# Appendix: Reaction-route graph and Kirchhoff laws for hydrogen evolution

## 1. Premises and conventions

A surface mechanism consists of reversible elementary steps $s$ at constant temperature $T$ and pressure. Its species $i$ are of two kinds. Terminal species (reactants, products, electrons) have fixed electrochemical potentials. Intermediates (adsorbed species and free sites) adjust until the state is steady.

- The stoichiometric number $\nu_{is}$ is positive for a product of step $s$ and negative for a reactant.
- The one-way rates are $r_s^+>0$ and $r_s^->0$, and the net rate is $r_s=r_s^+-r_s^-$. Rates are counted per surface site.
- The gas constant is $R_g$, the Faraday constant is $F$, and the electrochemical potential is $\mu_i=\mu_i^\circ+R_gT\ln\alpha_i$ with activity $\alpha_i$. Electrical contributions are included in $\mu_i^\circ$.
- The affinity is $A_s=-\sum_i\nu_{is}\mu_i$, and its dimensionless form is $a_s=A_s/(R_gT)$.
- The one-way rates obey mass action in the activities, with rate constants $k_s^\pm$ that depend on temperature, pressure and electrode potential but not on the activities.

## 2. Resistance of a step

Mass action gives

$$\frac{r_s^+}{r_s^-}=\frac{k_s^+}{k_s^-}\prod_i\alpha_i^{-\nu_{is}} .$$

For activities at which $A_s=0$, the step is at equilibrium and $r_s^+=r_s^-$. The condition $A_s=0$ reads $\prod_i\alpha_i^{\nu_{is}}=\exp[-\sum_i\nu_{is}\mu_i^\circ/(R_gT)]$, so this exponential equals $k_s^+/k_s^-$. Since the rate constants do not depend on the activities, the same ratio holds away from equilibrium. Insertion gives

$$\ln\frac{r_s^+}{r_s^-}=-\frac{1}{R_gT}\sum_i\nu_{is}\left(\mu_i^\circ+R_gT\ln\alpha_i\right)=a_s .$$

Define the step resistance

$$R_s=\frac{\ln(r_s^+/r_s^-)}{r_s^+-r_s^-}.$$

Then

$$a_s=\frac{A_s}{R_gT}=r_sR_s ,$$

which has the form of Ohm's law. Numerator and denominator of $R_s$ have the same sign, so $R_s>0$. With $r_s^+=r_s^-(1+z)$ the definition becomes $R_s=\ln(1+z)/(z\,r_s^-)$, which tends to $1/r_s^-$ as $z\to0$. This limit defines $R_s$ at equilibrium. The resistance has the unit of an inverse rate and depends on the state through the one-way rates.

## 3. Current law, voltage law and the single route

In the steady state, every intermediate $q$ satisfies

$$\sum_s\nu_{qs}r_s=0 .$$

This is a current law with stoichiometric weights. Section 4 turns it into an ordinary node law for the hydrogen network.

A reaction route is a set of numbers $\sigma_s$ with $\sum_s\nu_{qs}\sigma_s=0$ for every intermediate. The steps, each taken $\sigma_s$ times, then add up to an overall reaction among terminal species with stoichiometric numbers $b_i=\sum_s\nu_{is}\sigma_s$. Its affinity $A=-\sum_ib_i\mu_i$ follows from the step affinities:

$$\sum_s\sigma_sA_s=-\sum_i\Big(\sum_s\nu_{is}\sigma_s\Big)\mu_i=-\sum_ib_i\mu_i=A .$$

The intermediates drop out because their $b_i$ vanish. If all $b_i$ vanish, the route is a closed cycle and $\sum_s\sigma_sA_s=0$. These two statements are the voltage laws.

Suppose now that the mechanism has one independent route. Every solution of the steady-state balances is then a multiple of $\sigma_s$, so $r_s=\sigma_sJ$, where $J$ is the rate of the overall reaction. Ohm's law and the voltage law give

$$\frac{A}{R_gT}=\sum_s\sigma_s\,r_sR_s=J\sum_s\sigma_s^2R_s,$$

and hence

$$\boxed{J=\frac{A/(R_gT)}{\sum_s\sigma_s^2R_s}}$$

One factor $\sigma_s$ comes from the current and the other from the affinity sum.

## 4. The Volmer–Heyrovsky–Tafel network

On a Pt electrode in alkaline electrolyte, let \* denote a free site and H\* an adsorbed hydrogen atom. The steps, written in the direction of hydrogen evolution, are

- Volmer (V): H₂O + e⁻ + \* ⇌ H\* + OH⁻
- Heyrovsky (H): H₂O + e⁻ + H\* ⇌ H₂ + OH⁻ + \*
- Tafel (T): 2 H\* ⇌ H₂ + 2 \*

The balance of H\* is

$$r_V-r_H-2r_T=0 .$$

The balance of free sites is the same equation with opposite sign. One independent condition on three rates leaves two independent routes. In the order $(\sigma_V,\sigma_H,\sigma_T)$ they can be chosen as $(1,1,0)$ and $(2,0,1)$. Both produce

$$\mathrm{2\,H_2O+2\,e^-\rightleftharpoons H_2+2\,OH^-} .$$

Their difference $(1,-1,1)$ is a closed cycle. With $E=A/(R_gT)$ for this overall reaction, the voltage laws are

$$a_V+a_H=E,\qquad 2a_V+a_T=E,\qquad a_V-a_H+a_T=0 .$$

**The graph.** Take four nodes, 1 to 4, with potentials $a_V+a_H$, $a_H$, $a_V$ and $0$. Connect them as follows.

| Edge | Step | Potential drop | Current | Resistance |
|---|---|---|---|---|
| 1 → 2 | V | $a_V$ | $r_V/2$ | $2R_V$ |
| 2 → 4 | H | $a_H$ | $r_H/2$ | $2R_H$ |
| 1 → 3 | H | $a_H$ | $r_H/2$ | $2R_H$ |
| 3 → 4 | V | $a_V$ | $r_V/2$ | $2R_V$ |
| 2 → 3 | T | $a_T$ | $r_T$ | $R_T$ |

The drop on edge 2 → 3 is $a_H-a_V$, which equals $a_T$ by the cycle law. Each of the two copies of V has the drop $a_V=r_VR_V$ and the resistance $2R_V$, so it carries $r_V/2$. The same argument applies to H.

The node law at node 2 is $r_V/2=r_H/2+r_T$, which is the balance of H\*. Node 3 gives the same equation. The current entering at node 1 and leaving at node 4 is $(r_V+r_H)/2$. By the balance of H\* this equals $r_H+r_T$, the rate at which H₂ forms, so it is the overall rate $J$. The network is therefore a bridge circuit with the Tafel step as the bridge.

**Solution of the bridge.** Insert $r_V=r_H+2r_T$ into the cycle law $r_TR_T=r_HR_H-r_VR_V$:

$$r_T(R_T+2R_V)=r_H(R_H-R_V).$$

Hence

$$r_T=r_H\frac{R_H-R_V}{R_T+2R_V},\qquad r_V=r_H\frac{R_T+2R_H}{R_T+2R_V}.$$

The first voltage law, $r_VR_V+r_HR_H=E$, becomes

$$E=r_H\frac{R_T(R_V+R_H)+4R_VR_H}{R_T+2R_V},$$

and the overall rate is

$$J=r_H+r_T=r_H\frac{R_V+R_H+R_T}{R_T+2R_V}.$$

Division eliminates $r_H$:

$$\boxed{J=E\,\frac{R_V+R_H+R_T}{R_T(R_V+R_H)+4R_VR_H}}$$

For $R_T\to\infty$ this becomes $E/(R_V+R_H)$, the single-route formula for $(1,1,0)$. For $R_H\to\infty$ it becomes $E/(4R_V+R_T)$, the formula for $(2,0,1)$. For $E>0$ the rate $r_H$ is positive, so the Tafel step runs forward when $R_H>R_V$ and stands still when $R_H=R_V$.

## 5. Rates as functions of coverage and potential

The resistances follow once the coverage $\theta$ of H\* is known. Assume an ideal adsorbed layer, with activities $\theta$ for H\* and $1-\theta$ for \*, and keep the activities of all terminal species fixed. Let $\eta>0$ be the amount by which the potential of the metal relative to the solution lies below its equilibrium value, and set $f=F\eta/(R_gT)$.

Lowering this potential by $\eta$ raises the electrochemical potential of the electron relative to that of OH⁻ by $F\eta$. The affinities of V and H each gain $F\eta$ at fixed coverage, while that of T does not change. The overall reaction transfers two electrons and has zero affinity at $\eta=0$, so $E=2f$.

Let $\theta_0$ be the coverage at $\eta=0$, and let $v_0$, $h_0$, $t_0$ be the one-way rates of V, H and T there. With $u=\theta/\theta_0$ and $w=(1-\theta)/(1-\theta_0)$, and with an assumed symmetry factor $\beta$ for both electron-transfer steps, mass action gives

$$r_V=v_0\left[w\,e^{\beta f}-u\,e^{-(1-\beta)f}\right],$$

$$r_H=h_0\left[u\,e^{\beta f}-w\,e^{-(1-\beta)f}\right],$$

$$r_T=t_0\left[u^2-w^2\right].$$

The logarithms of the one-way rate ratios are $a_V=f-\ln(u/w)$, $a_H=f+\ln(u/w)$ and $a_T=2\ln(u/w)$. They satisfy the three voltage laws of Section 4.

The function $r_V-r_H-2r_T$ decreases strictly with $\theta$, is positive at $\theta=0$ and is negative at $\theta=1$. The balance of H\* therefore has one root between these limits.

## 6. Numerical illustration

Take $T=$ 300 K and $\eta=$ 50 mV. The kinetic parameters are assumed: $v_0=$ 20 s⁻¹, $h_0=$ 5 s⁻¹, $t_0=$ 10 s⁻¹, $\theta_0=$ 0.4 and $\beta=$ 0.5. The results belong to this model electrode.

The driving force is $E=2f=$ 3.87. The balance of H\* is solved for the full network, for the network without the Tafel step ($t_0=0$), and for the network without the Heyrovsky step ($h_0=0$).

| Quantity | Full network | Without T | Without H |
|---|---|---|---|
| $\theta$ | 0.507 | 0.636 | 0.558 |
| $r_V$ (s⁻¹) | 33.6 | 19.8 | 28.1 |
| $r_H$ (s⁻¹) | 15.1 | 19.8 | 0 |
| $r_T$ (s⁻¹) | 9.27 | 0 | 14.1 |
| $R_V$ (ms) | 44.7 | 49.0 | 46.0 |
| $R_H$ (ms) | 157 | 147 | ∞ |
| $R_T$ (ms) | 93.1 | ∞ | 91.0 |

For the full network, the bridge formula gives $J=$ 24.4 s⁻¹, equal to the sum $r_H+r_T$. Here $R_H>R_V$, so the Tafel step runs forward.

Without the Tafel step, the single-route formula gives

$$J=\frac{E}{R_V+R_H},$$

which is 19.8 s⁻¹. Without the Heyrovsky step, the Volmer step runs twice per H₂ molecule and

$$J=\frac{E}{4R_V+R_T},$$

which is 14.1 s⁻¹. Each value uses the resistances of its own column, and each is smaller than the rate of the full network.

The full network is faster than either single route at every $\eta>0$ shown in the plot of $J$ against $\eta$, where $T=$ 300 K, $\theta_0=$ 0.4, $\beta=$ 0.5 and the one-way rates $v_0=$ 20 s⁻¹, $h_0=$ 5 s⁻¹ and $t_0=$ 10 s⁻¹ are held fixed, except that $t_0=0$ without T and $h_0=0$ without H. Without the Tafel step the rate climbs ever more steeply, as it does for the full network, whereas without the Heyrovsky step it grows almost linearly and falls far behind.

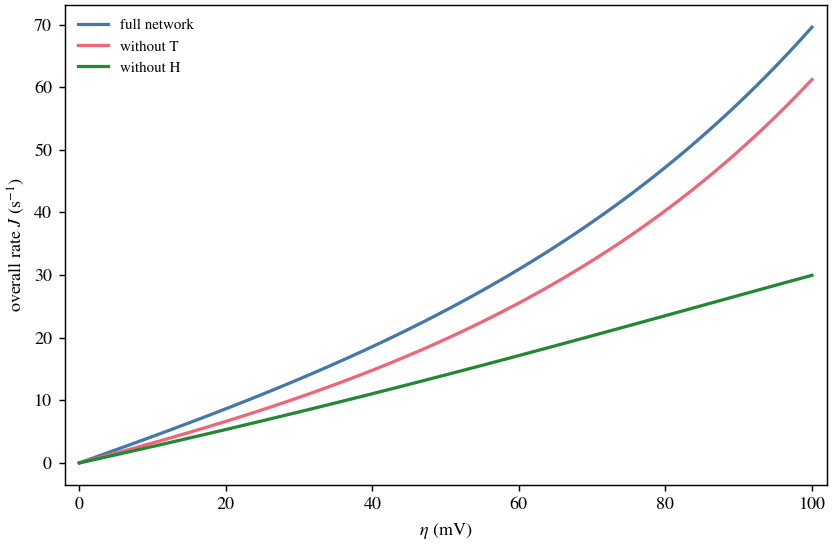

Two electrons are consumed per H₂ molecule. With an assumed site density $N_s=$ 10¹⁵ cm⁻² and the elementary charge $e$, the full network carries a cathodic current density of magnitude $2eN_sJ=$ **7.81 mA cm⁻²**.